# Wurtzite InN piezoelectric constants from the cubic constant

## Conventions and claim

I want the three piezoelectric constants of wurtzite InN from the single constant $e_{14}$ of cubic (zincblende) InN. The polarisation that is linear in strain, at zero electric field, is

$$P_i=\sum_{jk}e_{ijk}\,\varepsilon_{jk},\qquad e_{ijk}=e_{ikj},$$

with $\varepsilon_{jk}$ the symmetric tensor strain. In Voigt notation the shear strains are doubled, $\varepsilon_4=2\varepsilon_{23}$, $\varepsilon_5=2\varepsilon_{13}$, $\varepsilon_6=2\varepsilon_{12}$, so that $e_{33}=e_{333}$, $e_{31}=e_{311}$ and $e_{15}=e_{113}$.

On the cubic axes the zincblende law is

$$P_x=2e_{14}\varepsilon_{yz},\quad P_y=2e_{14}\varepsilon_{xz},\quad P_z=2e_{14}\varepsilon_{xy}.$$

Hence $e_{ijk}=e_{14}$ when $i,j,k$ are all different, and zero otherwise. This tensor is symmetric under every exchange of its indices.

The signs need a polar direction. I place an In atom at the cubic origin and one of its N neighbours along $[111]$. In wurtzite I let the $+c$ axis point from In to N along the bond parallel to $c$. The cubic $[111]$ direction then maps onto $+c$.

The wurtzite crystal is ideal: its tetrahedra are regular, have the cubic bond length, and occur in two orientations in equal numbers. These orientations differ by a half turn about $c$. The claim is

$$\boxed{e_{33}=\frac{2}{\sqrt3}\,e_{14},\qquad e_{31}=e_{15}=-\frac{1}{\sqrt3}\,e_{14}.}$$

## Derivation 1: rotate the tensor, then average

**Axes.** I choose the right-handed orthonormal set

$$\hat{\mathbf 1}=\frac{(1,1,-2)}{\sqrt6},\qquad \hat{\mathbf 2}=\frac{(-1,1,0)}{\sqrt2},\qquad \hat{\mathbf 3}=\frac{(1,1,1)}{\sqrt3}.$$

For any three vectors, the cubic tensor gives the number

$$T(\mathbf u,\mathbf v,\mathbf w)=e_{14}\sum_{i\ne j\ne k\ne i}u_iv_jw_k .$$

The rotated components are the values of $T$ on the new axes.

**Components with an index 3.** I put $\mathbf u=\hat{\mathbf 3}$, whose cubic components all equal $1/\sqrt3$. For each ordered pair $j\ne k$ there is one remaining index $i$, so

$$T(\hat{\mathbf 3},\mathbf v,\mathbf w)=\frac{e_{14}}{\sqrt3}\sum_{j\ne k}v_jw_k
=\frac{e_{14}}{\sqrt3}\left[\Big(\sum_jv_j\Big)\Big(\sum_kw_k\Big)-\mathbf v\cdot\mathbf w\right].$$

Since $\sum_jv_j=\sqrt3\,\hat{\mathbf 3}\cdot\mathbf v$, this becomes

$$T(\hat{\mathbf 3},\mathbf v,\mathbf w)=\frac{e_{14}}{\sqrt3}\left[3(\hat{\mathbf 3}\cdot\mathbf v)(\hat{\mathbf 3}\cdot\mathbf w)-\mathbf v\cdot\mathbf w\right].$$

With $\mathbf v$ and $\mathbf w$ taken from the new axes,

$$e'_{3jk}=\frac{e_{14}}{\sqrt3}\left(3\delta_{j3}\delta_{k3}-\delta_{jk}\right).$$

I read off

$$e'_{333}=\frac{2e_{14}}{\sqrt3},\qquad e'_{311}=e'_{322}=-\frac{e_{14}}{\sqrt3}.$$

A rotation preserves the full index symmetry, so $e'_{113}=e'_{311}$ and $e'_{223}=e'_{322}$. The components $e'_{312}$, $e'_{313}$ and $e'_{323}$ vanish.

**Components without an index 3.** Direct substitution of the axes gives

$$e'_{111}=-\sqrt{\tfrac23}\,e_{14},\qquad e'_{122}=e'_{212}=\sqrt{\tfrac23}\,e_{14},\qquad e'_{112}=e'_{222}=0.$$

These describe the threefold response of a single tetrahedral orientation. They produce in-plane polarisation from in-plane strain.

**Average.** The second orientation follows from the first by the half turn $S=\mathrm{diag}(-1,-1,1)$. Each index 1 or 2 contributes a factor $-1$, hence

$$e''_{ijk}=(-1)^{N}e'_{ijk},$$

where $N$ counts the indices that differ from 3. The components $e'_{111}$, $e'_{122}$ and $e'_{212}$ have $N=3$ and change sign. The components $e'_{333}$, $e'_{311}$ and $e'_{113}$ have $N=0$ or $N=2$ and keep their sign.

Both orientations carry the same strain and fill equal volumes. The mean polarisation therefore has the tensor $(e'+e'')/2$, which in Voigt form is

$$e^{\mathrm{W}}=\frac{e_{14}}{\sqrt3}\begin{pmatrix}0&0&0&0&-1&0\\0&0&0&-1&0&0\\-1&-1&2&0&0&0\end{pmatrix}.$$

This is the claim.

Averaging the two orientations acts on the longitudinal component $e_{nnn}=\sum_{ijk}n_in_jn_k\,e_{ijk}$, plotted here in units of $e_{14}$ for a unit vector $\mathbf n$ turned by $\theta$ from $+c$ towards axis 1. The two orientations agree along $c$, so the mean keeps their common value there. Along axis 1 they are equal and opposite, and the mean vanishes.

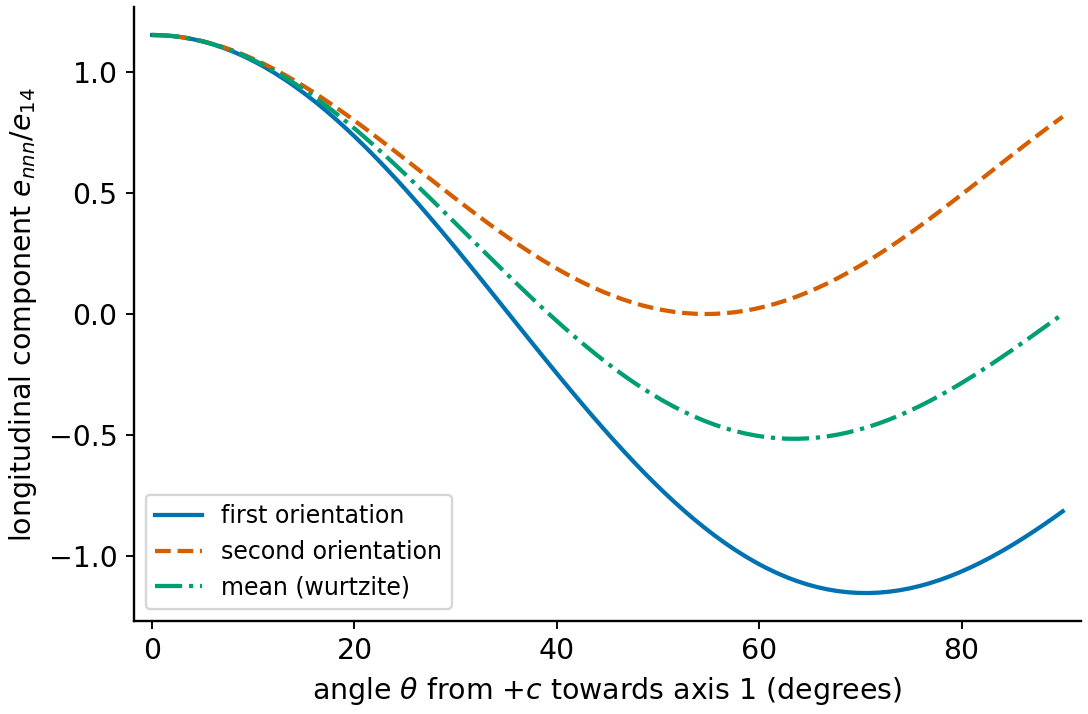

## Derivation 2: count strained bond dipoles

Here I do not rotate a tensor. I assign a dipole to each In–N bond, fix its strain response on the cubic crystal, and sum over the bonds of wurtzite.

**One bond.** Let $\mathbf b$ be the unit vector from In to N, $d$ the unstrained bond length, and $p(\ell)$ the dipole along a bond of length $\ell$. If the atoms follow the homogeneous strain, the bond vector $d\,\mathbf b$ becomes $d(\mathbf b+\varepsilon\mathbf b)$. With $s=\mathbf b\cdot\varepsilon\mathbf b$, the first-order changes are

$$\delta\ell=d\,s,\qquad \delta\hat{\mathbf b}=\varepsilon\mathbf b-s\,\mathbf b .$$

The dipole therefore changes by

$$\delta\mathbf p=d\,p'(d)\,s\,\mathbf b+p(d)(\varepsilon\mathbf b-s\,\mathbf b)
=g\,s\,\mathbf b+p(d)\,\varepsilon\mathbf b,\qquad g=d\,p'(d)-p(d).$$

**One tetrahedron.** The four bond vectors of a regular tetrahedron sum to zero. The last term thus drops out of the sum over bonds. The unstrained dipole also sums to zero, so a change of volume adds nothing at first order. With $V$ the volume per In–N pair,

$$e_{ijk}=\frac gV\left\langle\sum_{\mathbf b}b_ib_jb_k\right\rangle ,$$

where the brackets denote the mean over the tetrahedra in the crystal.

The volume $V$ is the same in both polytypes. The cubic cell edge is $4d/\sqrt3$ and the cell holds four pairs. The ideal hexagonal cell has $a=d\sqrt{8/3}$ and $c=8d/3$, and holds two pairs. Both give

$$V=\frac{16d^3}{3\sqrt3}.$$

**Calibration on cubic InN.** On the cubic axes the bonds are

$$\frac{(1,1,1)}{\sqrt3},\quad\frac{(1,-1,-1)}{\sqrt3},\quad\frac{(-1,1,-1)}{\sqrt3},\quad\frac{(-1,-1,1)}{\sqrt3}.$$

Each has $b_xb_yb_z=1/(3\sqrt3)$, so

$$e_{14}=\frac{4}{3\sqrt3}\,\frac gV,\qquad\text{or}\qquad \frac gV=\frac{3\sqrt3}{4}\,e_{14}.$$

**Sum over wurtzite InN.** With axis 3 along $c$, each tetrahedron has one bond $(0,0,1)$ and three bonds

$$\mathbf b=\left(\frac{2\sqrt2}{3}\cos\phi,\ \frac{2\sqrt2}{3}\sin\phi,\ -\frac13\right),$$

whose azimuths are spaced by $2\pi/3$. The second orientation has all azimuths shifted by $\pi$.

For the longitudinal constant,

$$\sum_{\mathbf b}b_3^3=1+3\left(-\frac1{27}\right)=\frac89,
\qquad e_{33}=\frac{3\sqrt3}{4}\cdot\frac89\,e_{14}=\frac{2}{\sqrt3}\,e_{14}.$$

For the transverse constant, $\sum\cos^2\phi=3/2$ over the three oblique bonds, so

$$\sum_{\mathbf b}b_3b_1^2=-\frac13\cdot\frac89\cdot\frac32=-\frac49,
\qquad e_{31}=-\frac{3\sqrt3}{4}\cdot\frac49\,e_{14}=-\frac1{\sqrt3}\,e_{14}.$$

The shear constant $e_{15}=e_{113}$ contains the same product $b_1b_1b_3$, hence $e_{15}=e_{31}$. Products of three in-plane components change sign when $\phi\to\phi+\pi$, so they cancel between the two orientations. The bond count reproduces the claim.

## A worked strain state

For normal strains the result gives

$$P_3=\frac{2e_{14}}{\sqrt3}\left[\varepsilon_{33}-\frac{\varepsilon_{11}+\varepsilon_{22}}2\right].$$

Equal strain along all three axes therefore produces no polarisation in this mapping, and $e_{33}=-2e_{31}$.

I now insert an assumed cubic constant $e_{14}=$ 0.6 C/m². The resulting numbers belong to this model and are not measured properties of InN.

| Constant | Model value (C/m²) |
|---|---:|
| $e_{33}$ | 0.693 |
| $e_{31}$ | −0.346 |
| $e_{15}$ | −0.346 |

I prescribe an in-plane strain $\varepsilon_{11}=\varepsilon_{22}=$ −1 % and an axial strain $\varepsilon_{33}=$ 0.6 %. The polarisation is $P_3=$ 0.0111 C/m². On a face whose outward normal is $+c$, the piezoelectric bound charge per area is $P_3$. Divided by the elementary charge, it is 6.92 × 10¹² cm⁻².

I can check this without the wurtzite constants. On the cubic axes the same strain has three equal off-diagonal elements $(\varepsilon_{33}-\varepsilon_{11})/3$. Each cubic component of $\mathbf P$ is then $2e_{14}(\varepsilon_{33}-\varepsilon_{11})/3$. Projection on $[111]$ multiplies this by $\sqrt3$ and returns the same $P_3$.

## What each route assumes

Both routes assume ideal wurtzite geometry, equal numbers of the two tetrahedral orientations, linear response at zero electric field, and a response per tetrahedron carried over unchanged from cubic InN. Neither includes a spontaneous polarisation or its change with strain.

**The tensor route** assumes that each orientation carries the macroscopic strain and responds with the full zincblende tensor. It needs no model of the bond charge. The constant $e_{14}$ may include internal atomic relaxation, provided each orientation relaxes as it would in its own cubic crystal. Relaxation that couples the two orientations differently is outside the premises.

**The bond route** assumes that the polarisation is a sum of dipoles directed along the bonds, each dependent on its own bond length, and that all atoms follow the homogeneous strain. Its $e_{14}$ is therefore the constant at fixed fractional atomic coordinates. It needs no tensor rotation, and the unknown function $p(\ell)$ enters through the single coefficient $g$, which the cubic calibration eliminates.